# Dead volume and the speed of a two-stage diaphragm pump

Dear colleague,

The gas that a diaphragm pump fails to expel sets both its lowest inlet pressure and the way its speed falls as that pressure is approached. I derive this for one stage, then let a second stage lower the pressure against which the first one works, and finish with numbers for a model pump.

## Premises and conventions

Each stage has one chamber, one inlet valve and one exhaust valve. I assume the following.

1. The chamber volume $V$ runs from a smallest value $V_d$, the dead volume, to a largest value $V_1$ and back, $f$ times per unit time. The intake volume $V_1$ is the whole chamber volume at the end of intake, so it includes $V_d$. The swept volume is $V_1-V_d$.
2. The gas is ideal and has the same temperature $T$ in the inlet line, the chamber and the exhaust line throughout the cycle.
3. The valves are ideal check valves. Each opens as soon as the pressure difference across it would drive gas forward, causes no pressure drop while open, and closes when the flow would reverse.
4. There are no leaks, and the chamber walls neither release nor take up gas.
5. The inlet pressure $p$ and the exhaust pressure $p_e$ are constant during a cycle, with $p\le p_e$.

All pressures are absolute. If $\Delta N$ molecules leave the inlet line in each cycle, the throughput $Q$ and the speed $S$ are defined by

$$Q=f\,k_BT\,\Delta N,\qquad S=\frac{Q}{p}.$$

By the ideal-gas law, $S$ is the volume of gas removed per unit time, measured at the inlet pressure.

## One cycle, step by step

**The residual gas.** Start at the end of exhaust. The exhaust valve has been open, so the chamber pressure is $p_e$, and the volume is $V_d$. The chamber therefore holds

$$N_r=\frac{p_eV_d}{k_BT}$$

molecules.

**Re-expansion.** The diaphragm moves back and the volume grows. The chamber pressure falls below $p_e$, so the exhaust valve closes. The inlet valve stays closed while the chamber pressure exceeds $p$. With both valves closed $N_r$ is fixed, and at constant temperature the chamber pressure is

$$P(V)=\frac{p_eV_d}{V}.$$

It reaches the inlet pressure at the volume

$$V_o=\frac{p_eV_d}{p}.$$

Since $p\le p_e$, we have $V_o\ge V_d$. The opening point lies within the stroke if also $V_o\le V_1$, which means

$$p\ge p_u,\qquad p_u=p_e\frac{V_d}{V_1}.$$

The pressure $p_u$ is the one that the residual gas reaches when it fills the whole chamber.

**Intake.** From $V_o$ to $V_1$ the inlet valve is open and the chamber pressure equals $p$. At the end of intake the chamber holds $pV_1/(k_BT)$ molecules, of which $N_r$ were there before. The intake is the difference:

$$\Delta N=\frac{pV_1-p_eV_d}{k_BT}.$$

**Compression and exhaust.** The volume now shrinks, the inlet valve closes, and the pressure rises as $pV_1/V$. It reaches $p_e$ at

$$V_x=\frac{pV_1}{p_e}.$$

The condition $p\ge p_u$ gives $V_x\ge V_d$, so this point too lies within the stroke. From $V_x$ to $V_d$ gas leaves at the pressure $p_e$, and the number expelled is

$$\frac{p_e(V_x-V_d)}{k_BT}=\frac{pV_1-p_eV_d}{k_BT}=\Delta N.$$

As much gas leaves through the exhaust as came in through the inlet, and the chamber is back in its starting state. The cycle therefore repeats. Its four corner states are these:

| State | Volume | Pressure |
|---|---|---|
| End of exhaust | $V_d$ | $p_e$ |
| Inlet valve opens | $p_eV_d/p$ | $p$ |
| End of intake | $V_1$ | $p$ |
| Exhaust valve opens | $pV_1/p_e$ | $p_e$ |

## Speed and ultimate pressure of one stage

Inserting $\Delta N$ into the definition of the throughput gives

$$Q=f\,(pV_1-p_eV_d)=fV_1\,(p-p_u).$$

Division by $p$ yields the speed:

$$\boxed{S=fV_1\left(1-\frac{p_u}{p}\right),\qquad p_u=p_e\frac{V_d}{V_1},\qquad p_u\le p\le p_e.}$$

The temperature has cancelled. At $p=p_u$ the speed vanishes. If $p<p_u$, the residual gas still has a pressure above $p$ at the end of the expansion stroke. The inlet valve then stays closed, the same gas is compressed back to $p_e$ at $V_d$, and nothing is transferred.

At the other end of the range, $p=p_e$, the formula gives

$$S=f\,(V_1-V_d),$$

which is the frequency times the swept volume. This fixes the meaning of $V_1$. Had the swept volume been put in its place, the result at $p=p_e$ would have been too small by $fV_d$.

## Why the vessel pressure tends to $p_u$

Let the inlet line be a closed vessel of volume $V_c$ that contains no gas source. For this section I drop the premise that $p$ is constant during a cycle, and keep $p_e$ constant. Let the vessel pressure be $p_n$ before intake stroke number $n+1$, with $p_u<p_n\le p_e$.

The inlet valve opens during this stroke, because the residual gas would otherwise expand to $p_u<p_n$. At the end of the stroke, vessel and chamber share the pressure $p_{n+1}$. Conservation of molecules at constant temperature requires

$$p_{n+1}(V_c+V_1)=p_nV_c+p_eV_d.$$

Replace $p_eV_d$ by $p_uV_1$ and subtract $p_u(V_c+V_1)$ from both sides:

$$p_{n+1}-p_u=\frac{V_c}{V_c+V_1}\,(p_n-p_u).$$

The factor lies between 0 and 1. The new pressure is thus again above $p_u$ and below $p_n$, and the argument can be repeated for the next stroke. After $n$ strokes,

$$p_n=p_u+(p_0-p_u)\left(\frac{V_c}{V_c+V_1}\right)^{n}.$$

As $n$ grows without bound, $p_n$ tends to $p_u$. This justifies the name ultimate pressure.

## The second stage and the intermediate pressure

The formula for $p_u$ shows two ways to lower it: a smaller ratio $V_d/V_1$, or a smaller exhaust pressure. The second stage does the latter. Let the first stage keep the symbols $V_1$ and $V_d$, and let it deliver its gas into an intermediate volume $V_m$ at the pressure $p_m$. The second stage has the largest volume $V_2$ and the dead volume $V_{d2}$. It draws from $V_m$ and exhausts at atmospheric pressure $p_a$.

Both stages obey the premises above and run at the same frequency and temperature. I take $V_m$ to be so large that $p_m$ may be treated as constant during one cycle, which is the limit of large $V_m$. The relative phase of the two diaphragms then drops out.

The single-stage throughput applies to each stage, with its own inlet and exhaust pressures:

$$Q_1=f\,(pV_1-p_mV_d),\qquad Q_2=f\,(p_mV_2-p_aV_{d2}).$$

**Approach to the steady state.** Gas enters $V_m$ at the rate $Q_1$ and leaves at the rate $Q_2$. At constant temperature and constant $p$,

$$V_m\frac{dp_m}{dt}=Q_1-Q_2=-f\,(V_2+V_d)\,(p_m-p_m^*),$$

where

$$p_m^*=\frac{pV_1+p_aV_{d2}}{V_2+V_d}.$$

The deviation $p_m-p_m^*$ decays exponentially with the time constant

$$\tau=\frac{V_m}{f\,(V_2+V_d)}.$$

This holds if $p_m$ starts in the interval in which both stages transfer gas and if $p_m^*$ lies in that interval too. The decay is monotonic, so $p_m$ then stays inside it. From here on $p_m$ denotes the steady value $p_m^*$.

**Elimination of $p_m$.** Insert the steady value into $Q_1$ and use the common denominator:

$$Q=f\,\frac{pV_1(V_2+V_d)-V_d\,(pV_1+p_aV_{d2})}{V_2+V_d}
=f\,\frac{pV_1V_2-p_aV_dV_{d2}}{V_2+V_d}.$$

The two terms $pV_1V_d$ have cancelled. Factoring out $V_1V_2$ and dividing by $p$ gives the speed of the whole pump:

$$\boxed{S=f\,\frac{V_1V_2}{V_2+V_d}\left(1-\frac{p_{u}^{(2)}}{p}\right),\qquad
p_{u}^{(2)}=p_a\,\frac{V_d}{V_1}\,\frac{V_{d2}}{V_2}.}$$

The dead-volume ratios of the stages multiply. The dependence on $p$ has the same form as for one stage, but the prefactor is smaller than $fV_1$ by the factor $V_2/(V_2+V_d)$. The reason is that $p_m$ rises with $p$: when the first stage delivers more gas, it also works against a higher pressure.

At the ultimate pressure the intermediate pressure becomes

$$p_m=\frac{p_aV_dV_{d2}/V_2+p_aV_{d2}}{V_2+V_d}=p_a\frac{V_{d2}}{V_2}.$$

This is the ultimate pressure of the second stage by itself. Both stages therefore cease to transfer gas at the same point.

**Range of validity.** The first stage transfers gas if $p\ge p_mV_d/V_1$, and the second if $p_m\ge p_aV_{d2}/V_2$. With the steady $p_m$ inserted, each of these inequalities reduces to $p\ge p_u^{(2)}$. The premise that no stage has an inlet pressure above its exhaust pressure adds $p\le p_m\le p_a$. In terms of the inlet pressure this reads

$$p\,(V_2+V_d-V_1)\le p_aV_{d2},\qquad pV_1\le p_a\,(V_2+V_d-V_{d2}).$$

## What you can read from a throughput measurement

For both pump types the throughput is a straight line in the inlet pressure,

$$Q=A\,(p-p_0).$$

For one stage at fixed $p_e$, $A=fV_1$ and $p_0=p_u$. For two stages at fixed $p_a$, $A=fV_1V_2/(V_2+V_d)$ and $p_0=p_u^{(2)}$. Two steady readings $(p_\alpha,Q_\alpha)$ and $(p_\beta,Q_\beta)$ at different pressures within the range of validity determine both constants:

$$A=\frac{Q_\beta-Q_\alpha}{p_\beta-p_\alpha},\qquad
p_0=\frac{p_\alpha Q_\beta-p_\beta Q_\alpha}{Q_\beta-Q_\alpha}.$$

The second relation follows because its numerator equals $A\,p_0\,(p_\beta-p_\alpha)$ and its denominator equals $A\,(p_\beta-p_\alpha)$.

The same line gives the pressure of a vessel whose walls outgas. Let them release gas at the constant rate $Q_L$, in units of pressure times volume per time at the temperature $T$. In the steady state the pump removes this load, $Q=Q_L$, and hence

$$p=p_0+\frac{Q_L}{A}.$$

The dead volume thus contributes the additive term $p_0$, which remains when the outgassing has been brought to zero. A higher frequency reduces the second term and leaves the first unchanged, since $f$ does not enter $p_0$.

## Numerical illustration: a two-stage model pump

Take a model pump with an assumed frequency of 25 strokes per second. The assumed volumes are $V_1=$ 60 cm³ and $V_d=$ 1.8 cm³ for the first stage, and $V_2=$ 40 cm³ and $V_{d2}=$ 1.2 cm³ for the second. The exhaust is at $p_a=$ 100000 Pa, and the inlet pressure is held at $p=$ 500 Pa.

**First stage alone.** If the first stage exhausted directly to the atmosphere, its ultimate pressure would be

$p_aV_d/V_1=$ 3000 Pa.

This is above the chosen inlet pressure, so the first stage alone would transfer no gas.

**Intermediate pressure.** With the second stage running, the steady balance gives

$p_m=(pV_1+p_aV_{d2})/(V_2+V_d)=$ 3590 Pa.

This lies between $p$ and $p_a$, as the premises require.

**Intake per cycle.** Against this reduced pressure the residual gas of the first stage expands to the inlet pressure at

$V_o=p_mV_d/p=$ 12.9 cm³.

The remaining part of the stroke draws in $V_1-V_o=$ 47.1 cm³ of gas at the inlet pressure.

**Speed and throughput.** Multiplication by the frequency gives

$S=f\,(V_1-V_o)=$ 1180 cm³/s,

and the throughput is $Q=pS=$ 0.589 Pa m³/s.

**Ultimate pressure.** The product of the two dead-volume ratios gives

$p_u^{(2)}=$ 90 Pa.

The closed two-stage formula, evaluated with this ultimate pressure, returns the same speed as the stroke-by-stage calculation. In this model the second stage lowers the ultimate pressure by the factor $V_2/V_{d2}=$ 33.3, and it turns an inlet pressure at which the first stage alone is idle into one at which the pump transfers gas.

The two-stage pump gains speed as soon as the inlet pressure exceeds 90 Pa, whereas the first stage alone stays idle up to 3000 Pa and then approaches the two-stage curve. Plotted is the speed $S$ against the inlet pressure $p$ for both arrangements, each exhausting at $p_a=$ 100000 Pa, with the frequency and the volumes of the model pump held fixed.

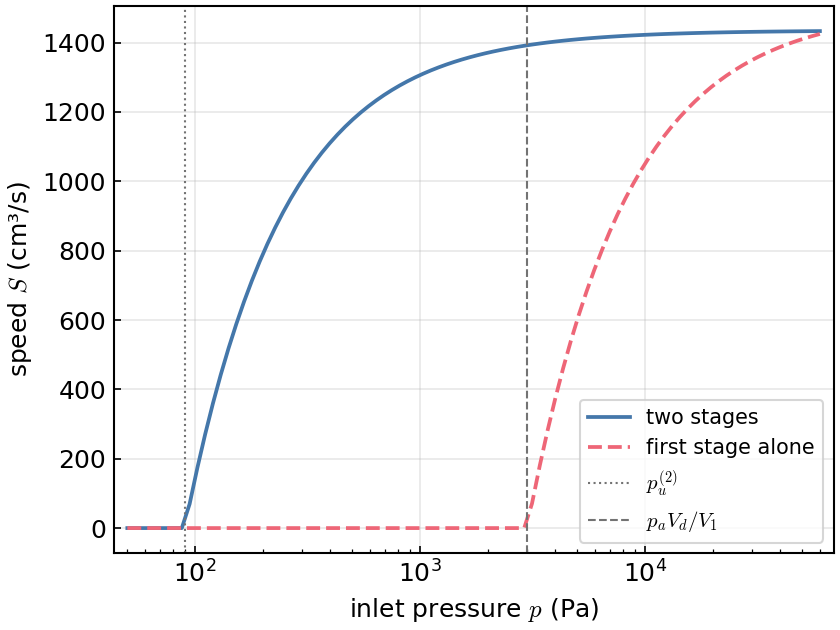

